# Energy-space barrier of an in-plane layer under spin torque

**Model and conventions.** A single-domain free layer of volume $V$ and magnetization $M_s$ has a moment $\mu=M_sV$ along the unit vector $\mathbf m$. The easy axis is $x$, the film normal is $z$, and no field is applied. With the in-plane anisotropy field $B_k>0$ and the easy-plane field $B_d\ge0$, both in tesla,

$$E=\frac{\mu}{2}\left[B_k(1-m_x^2)+B_dm_z^2\right],\qquad \mathbf B=-\frac1\mu\frac{\partial E}{\partial\mathbf m}=B_km_x\hat{\mathbf x}-B_dm_z\hat{\mathbf z}.$$

The motion obeys the Landau–Lifshitz equation with a damping-like spin torque from a polarizer fixed along the easy axis:

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B-\alpha\gamma\,\mathbf m\times(\mathbf m\times\mathbf B)+\gamma a\,\mathbf m\times(\mathbf m\times\hat{\mathbf x}),\qquad a=\frac{\hbar\eta I}{2e\mu}.\tag{1}$$

Here $\gamma>0$ is the magnitude of the gyromagnetic ratio, $\alpha$ the damping constant and $e>0$ the elementary charge. The spin-torque efficiency $\eta>0$ is taken independent of angle. A current $I>0$ pushes $\mathbf m$ away from $+\hat{\mathbf x}$.

*Weak damping* means the limit $\alpha\to0$ at fixed $I/\alpha$ and fixed temperature $T$. The last two terms of (1) are then small perturbations of the precession.

$\mathsf K(q)$ and $\mathsf E(q)$ are the complete elliptic integrals with parameter $q$, that is, the integrals of $(1-q\sin^2\theta)^{-1/2}$ and $(1-q\sin^2\theta)^{1/2}$ over $0\le\theta\le\pi/2$.

## Problem 1. Orbits in the well

Find the barrier at zero current, the undamped orbits and their period.

**Solution.** Put $D=B_d/B_k$ and $E_b=\mu B_k/2$. Since $|\mathbf m|=1$,

$$\varepsilon\equiv E/E_b=m_y^2+(1+D)m_z^2 .$$

For $D>0$ the minima are $\pm\hat{\mathbf x}$, with $\varepsilon=0$, and the saddles are $\pm\hat{\mathbf y}$, with $\varepsilon=1$. The well is the region $m_x>0$, $\varepsilon<1$, bounded by the separatrix $\varepsilon=1$. Its depth is $E_b$, and we write $\Delta_0=E_b/k_BT$.

The precession term of (1) gives

$$\dot m_y=-\gamma(B_k+B_d)\,m_xm_z,\qquad \dot m_z=\gamma B_k\,m_xm_y .$$

It conserves $\varepsilon$, so an orbit projects onto an ellipse in the $yz$ plane:

$$m_y=\sqrt\varepsilon\,\sin\theta,\qquad m_z=-\sqrt{\frac{\varepsilon}{1+D}}\,\cos\theta .$$

Substitution into either equation of motion yields

$$\dot\theta=\omega_0m_x,\qquad \omega_0=\gamma B_k\sqrt{1+D}.\tag{2}$$

Normalization fixes the third component:

$$m_x=s\sqrt{1-q\sin^2\theta},\qquad s^2=\frac{1+D-\varepsilon}{1+D},\qquad q=\frac{D\varepsilon}{1+D-\varepsilon}.$$

The period is

$$P(E)=\oint\frac{d\theta}{\omega_0m_x}=\frac{4\mathsf K(q)}{\omega_0s}.$$

It equals $2\pi/\omega_0$ at the bottom of the well. For $D>0$ it diverges logarithmically at the separatrix, where $q\to1$.

## Problem 2. Energy exchanged per orbit

Find the energy $W_d$ lost to damping and the work $W_s$ done by the spin torque in one period, at weak damping.

**Solution.** Insert (1) into $\dot E=-\mu\mathbf B\cdot\dot{\mathbf m}$:

$$\dot E=-\alpha\gamma\mu\,|\mathbf m\times\mathbf B|^2+\gamma\mu a\left[B_x-(\mathbf m\cdot\mathbf B)\,m_x\right].$$

On an orbit $\mathbf m\cdot\mathbf B=B_k(1-\varepsilon)$, so the square bracket is $B_k\varepsilon m_x$. With $m_x^2=1-\varepsilon+Dm_z^2$,

$$|\mathbf m\times\mathbf B|^2=B_k^2\left[m_x^2+D^2m_z^2-(1-\varepsilon)^2\right]=B_k^2\,\varepsilon\,(1-\varepsilon+D\cos^2\theta).$$

To first order in $\alpha$ and $a$, integrate along the unperturbed orbit, using $dt=d\theta/(\omega_0m_x)$ from (2). In the torque term $m_x$ cancels:

$$W_s=\frac{2\pi\mu a\,\varepsilon}{\sqrt{1+D}},\qquad W_d=\frac{\alpha\mu B_k\,\varepsilon}{\sqrt{1+D}}\oint\frac{1-\varepsilon+D\cos^2\theta}{m_x}\,d\theta .\tag{3}$$

The numerator of the last integrand is $(1+D-\varepsilon)\left[1-(q/\varepsilon)\sin^2\theta\right]$. Also,

$$\int_0^{\pi/2}\frac{\sin^2\theta\,d\theta}{\sqrt{1-q\sin^2\theta}}=\frac{\mathsf K(q)-\mathsf E(q)}{q}.$$

Hence

$$W_d=4\alpha\mu B_k\sqrt{1+D-\varepsilon}\,\left[\mathsf E(q)-(1-\varepsilon)\mathsf K(q)\right].\tag{4}$$

On the separatrix this becomes $W_d=8\alpha\sqrt D\,E_b$.

## Problem 3. The critical current of an orbit

Define $I_c(E)$ as the current at which $W_s=W_d$ on the orbit of energy $E$. Find it, together with its values at the two ends of the well.

**Solution.** $W_s$ is proportional to $I$ and $W_d$ does not depend on $I$. The net energy gain per orbit is therefore

$$W_s-W_d=-W_d\left[1-\frac{I}{I_c(E)}\right].\tag{5}$$

Let $\langle\cdot\rangle$ be the uniform average over $\theta$. From (3),

$$I_c(E)=\frac{2e\mu\alpha B_k}{\hbar\eta}\left\langle\frac{1-\varepsilon+D\cos^2\theta}{m_x}\right\rangle .\tag{6}$$

At the bottom $m_x=1$ and $\langle\cos^2\theta\rangle=1/2$. On the separatrix $m_x=\sqrt{D/(1+D)}\,|\cos\theta|$ and $\langle|\cos\theta|\rangle=2/\pi$. The two end values are

$$I_{c0}=\frac{2e\mu\alpha}{\hbar\eta}\left(B_k+\frac{B_d}{2}\right),\qquad I_{c1}=\frac{2e\mu\alpha}{\hbar\eta}\,\frac2\pi\sqrt{B_d(B_k+B_d)} .\tag{7}$$

By (5), small oscillations about $+\hat{\mathbf x}$ grow when $I>I_{c0}$. Between the ends, (4) gives

$$r(\varepsilon)\equiv\frac{I_c(E)}{I_{c0}}=\frac4\pi\,\frac{\sqrt{(1+D)(1+D-\varepsilon)}}{2+D}\;\frac{\mathsf E(q)-(1-\varepsilon)\mathsf K(q)}{\varepsilon}.\tag{8}$$

## Problem 4. Strong easy-plane field

Show that for $B_d\gg B_k$ the critical current rises from $I_{c0}$ to $(4/\pi)I_{c0}$. How large must $D$ be for $I_{c1}$ to exceed $I_{c0}$?

**Solution.** As $D\to\infty$ at fixed $\varepsilon$, we have $s\to1$ and $q\to\varepsilon$. Dividing (6) by $I_{c0}$,

$$r_\infty(\varepsilon)=\frac4\pi\int_0^{\pi/2}\frac{\cos^2\theta\,d\theta}{\sqrt{1-\varepsilon\sin^2\theta}}=\frac4\pi\,\frac{\mathsf E(\varepsilon)-(1-\varepsilon)\mathsf K(\varepsilon)}{\varepsilon}.\tag{9}$$

The integrand increases with $\varepsilon$ at every interior $\theta$, so $r_\infty$ increases monotonically. The integral is $\pi/4$ at $\varepsilon=0$ and $1$ at $\varepsilon=1$. Thus

$$r_\infty(0)=1,\qquad r_\infty(1)=\frac4\pi .$$

The rise comes from the factor $1/m_x$. A wider orbit takes longer, which increases the damping loss, while the same factor cancels from the torque work.

At finite $D$, (7) gives

$$\frac{I_{c1}}{I_{c0}}=\frac4\pi\,\frac{\sqrt{D(1+D)}}{2+D}.$$

This ratio increases with $D$, because the derivative of $D(1+D)/(2+D)^2$ is $(2+3D)/(2+D)^3>0$. It passes through 1 where $16D(1+D)=\pi^2(2+D)^2$. So $I_{c1}>I_{c0}$ for $D$ above 5.09.

## Problem 5. Diffusion in energy

Add isotropic white thermal noise at temperature $T$, taken independent of the current. The probability density $\rho$ on the unit sphere then obeys Brown's Fokker–Planck equation,

$$\frac{\partial\rho}{\partial t}=-\nabla\cdot\left(\rho\,\dot{\mathbf m}-\kappa\nabla\rho\right),$$

with $\dot{\mathbf m}$ from (1) and $\nabla$ the gradient on the sphere. Fix $\kappa$, and reduce the equation to one in $E$ at weak damping.

**Solution.** The damping term of (1) equals $-(\alpha\gamma/\mu)\nabla E$. At $I=0$ its flux must cancel the diffusive flux for $\rho\propto\exp(-E/k_BT)$. This requires $\kappa=\alpha\gamma k_BT/\mu$.

At weak damping the precession is fast compared with drift and diffusion across orbits. To leading order $\rho$ is then constant along each orbit: $\rho=\rho(E,t)$.

The precession speed is $\gamma|\mathbf m\times\mathbf B|=(\gamma/\mu)|\nabla E|$, so the line element of an orbit is $dl=(\gamma/\mu)|\nabla E|\,dt$. The area between neighbouring orbits is

$$dA=dE\oint\frac{dl}{|\nabla E|}=\frac\gamma\mu\,P\,dE .$$

With the outward normal $\mathbf n=\nabla E/|\nabla E|$, the drift and diffusion terms contain

$$\oint\mathbf n\cdot\dot{\mathbf m}\,dl=\frac\gamma\mu\oint\dot E\,dt=\frac\gamma\mu\,(W_s-W_d),$$

$$\kappa\oint|\nabla E|\,dl=\frac{\kappa\gamma}{\mu}\oint|\nabla E|^2dt=\frac\gamma\mu\,k_BT\,W_d .$$

The last step uses $W_d=(\alpha\gamma/\mu)\oint|\nabla E|^2dt$. By (5), the outward probability current through an orbit is

$$J=-\frac\gamma\mu\,W_d\left[\left(1-\frac{I}{I_c(E)}\right)\rho+k_BT\,\frac{\partial\rho}{\partial E}\right],\tag{10}$$

and conservation of probability reads $(\gamma/\mu)P\,\partial\rho/\partial t=-\partial J/\partial E$.

Drift and diffusion share the factor $W_d$, which drops out when $J=0$. The zero-current density is $\rho\propto\exp(-\Phi)$, with

$$\Phi(E)=\frac1{k_BT}\int_0^E\left[1-\frac{I}{I_c(E')}\right]dE' .\tag{11}$$

## Problem 6. The activation exponent

Find the mean time $\tau$ to reach the separatrix from the bottom of the well, and its exponent for $\Delta_0\gg1$.

**Solution.** Inject probability at a steady rate $J$ at $E=0$ and absorb it at $E_b$. Then $\tau$ is the population of the well divided by $J$. Write (10) as

$$J=-\frac\gamma\mu\,k_BT\,W_d\,\exp(-\Phi)\,\frac{\partial}{\partial E}\left[\rho\exp\Phi\right].$$

Integrate with $\rho(E_b)=0$:

$$\rho(E)=\frac{\mu J}{\gamma k_BT}\int_E^{E_b}\frac{\exp[\Phi(E')-\Phi(E)]}{W_d(E')}\,dE' .$$

The population is $\int\rho\,dA$, so

$$\tau=\frac1{k_BT}\int_0^{E_b}dE\,P(E)\int_E^{E_b}dE'\,\frac{\exp[\Phi(E')-\Phi(E)]}{W_d(E')}.\tag{12}$$

$\Phi$ is proportional to $\Delta_0$, whereas $P$ and $W_d$ do not depend on temperature. The singularities of $P$ and $1/W_d$ at the ends of the well leave the double integral finite. By Laplace's method, $\ln(\alpha\omega_0\tau)\simeq\Delta$ to leading order in $\Delta_0$, where

$$\Delta=\max_{0\le E\le E'\le E_b}\left[\Phi(E')-\Phi(E)\right].\tag{13}$$

If $I\le I_c(E)$ throughout the well, $\Phi$ increases and the maximum spans the whole well:

$$\boxed{\;\Delta=\int_0^{E_b}\left[1-\frac{I}{I_c(E)}\right]\frac{dE}{k_BT}\;}\tag{14}$$

Now let $I_c(E)$ be increasing and $I_{c0}<I<I_{c1}$. One orbit $E_*$ then satisfies $I_c(E_*)=I$. By (5) the layer gains energy below $E_*$ and loses energy above it, so this orbit is a stable steady precession. It is the minimum of $\Phi$, and escape starts from it:

$$\Delta=\int_{E_*}^{E_b}\left[1-\frac{I}{I_c(E)}\right]\frac{dE}{k_BT}.\tag{15}$$

This barrier vanishes as $I\to I_{c1}$.

## Problem 7. Two limits

With $j=I/I_{c0}$, find $\Delta(j)$ for $D\to\infty$ and for $D=0$.

**Solution.** Wherever (14) applies, $\Delta$ is linear in the current:

$$\Delta=\Delta_0\,(1-c\,j),\qquad c=\int_0^1\frac{d\varepsilon}{r(\varepsilon)} .\tag{16}$$

For $D\to\infty$, Problem 4 shows that (16) holds for all $j\le1$, and that $\pi/4<c<1$. Quadrature of (9) gives $c_\infty=$ 0.918. At $I=I_{c0}$ the static state loses its stability, yet a fraction $1-c_\infty=$ 0.082 of the barrier remains. By (15) it disappears at $j=4/\pi$.

For $D=0$ we have $m_x=\sqrt{1-\varepsilon}$, and (6) gives $r=\sqrt{1-\varepsilon}$, which decreases. Equation (11) becomes

$$\Phi=\Delta_0\left[\varepsilon-2j\left(1-\sqrt{1-\varepsilon}\right)\right].$$

For $0<j<1$ this peaks inside the well, at $\varepsilon=1-j^2$. Equation (13) then gives

$$\Delta=\Delta_0\,(1-j)^2 .$$

The law is quadratic here because the top of the barrier moves with the current. In (16) both limits of integration stay fixed.

## Problem 8. A Co/Cu/Co spin valve at 77 K

Model a Co/Cu/Co spin valve by one fixed Co layer and one single-domain free Co layer. The Cu spacer enters through $\eta$. The free layer is held at 77 K at every current. All the following parameters are assumed, so the results are those of the model:

- an elliptical free layer with full axes 60 nm and 30 nm and thickness 2 nm;
- $M_s=$ 1.4 × 10⁶ A/m, with $B_d=\mu_0M_s$;
- $B_k=$ 50 mT;
- $\alpha=$ 0.005 and $\eta=$ 0.3.

(a) Find $\Delta_0$, $I_{c0}$ and $I_{c1}$. (b) Tabulate the weak-damping exponent up to $I_{c0}$. (c) Find the largest current that keeps $\Delta\ge$ 60. (d) Find the steady orbit and the barrier at $j=$ 1.05.

**Solution.** (a) The moment is $\mu=$ 3.96 × 10⁻¹⁸ J/T and $B_d=$ 1.76 T, so $D=$ 35.2. The well depth is $E_b=$ 0.618 eV, which gives $\Delta_0=$ 93.1.

From (7), $I_{c0}=$ 0.186 mA and $I_{c1}=$ 0.228 mA. Their ratio is 1.22, against $4/\pi=$ 1.27 for $D\to\infty$.

The damping loss on the separatrix is $8\alpha\sqrt D\,E_b=$ 0.24 $E_b$, or 22 $k_BT$. This exceeds $k_BT$, so we take no absolute time from (12). We compute the exponent of the limit $\alpha\to0$ at fixed $j$, in which $\alpha$ sets the current scale $I_{c0}$.

(b) Evaluated at steps of $1/50$ in $\varepsilon$, the ratio (8) increases through the well. Equation (16) therefore applies for $j\le1$, and quadrature of (8) gives $c=$ 0.936. In the table, the fourth column uses $c_\infty$ in place of $c$. The fifth holds $I_c(E)$ fixed at $I_{c0}$.

| $j$ | $I$ (mA) | $\Delta=\Delta_0(1-cj)$ | $\Delta_0(1-c_\infty j)$ | $\Delta_0(1-j)$ |
|---|---|---|---|---|
| 0 | 0 | 93.1 | 93.1 | 93.1 |
| 1/4 | 0.0466 | 71.3 | 71.7 | 69.8 |
| 1/2 | 0.0932 | 49.5 | 50.3 | 46.5 |
| 3/4 | 0.140 | 27.7 | 29.0 | 23.3 |
| 1 | 0.186 | 6.0 | 7.6 | 0 |

For positive current, holding $I_c$ at $I_{c0}$ underestimates the exponent by $(1-c)\,j\,\Delta_0$.

(c) Inverting (16) gives $j=(1-\Delta/\Delta_0)/c=$ 0.380, which lies in the range $j\le1$. The current must not exceed 0.0708 mA.

(d) The current 0.196 mA lies between $I_{c0}$ and $I_{c1}$. Solving $r(\varepsilon_*)=j$ gives $\varepsilon_*=$ 0.445. On this orbit the moment swings in the film plane to $\arcsin\sqrt{\varepsilon_*}=$ 42° on either side of the easy axis. By (15), the energy-space barrier between this orbit and the separatrix is 2.7 $k_BT$. It falls to zero at $I_{c1}=$ 0.228 mA.

The barrier of the spin valve falls linearly with current to 6.0 $k_BT$ at $I_{c0}$, then bends into a tail, where escape starts from the steady orbit, and vanishes at $j=$ 1.22. The plot shows $\Delta(j)$ from (14) and (15) for $D=$ 35.2 and $\Delta_0=$ 93.1. For the same $\Delta_0$, the estimate with $I_c$ held at $I_{c0}$ and the quadratic law for $D=0$ both lie lower and reach zero already at $j=1$.

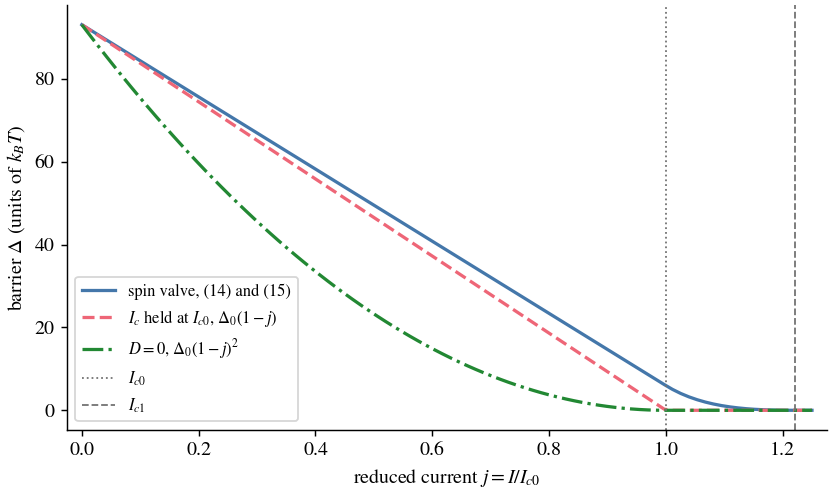

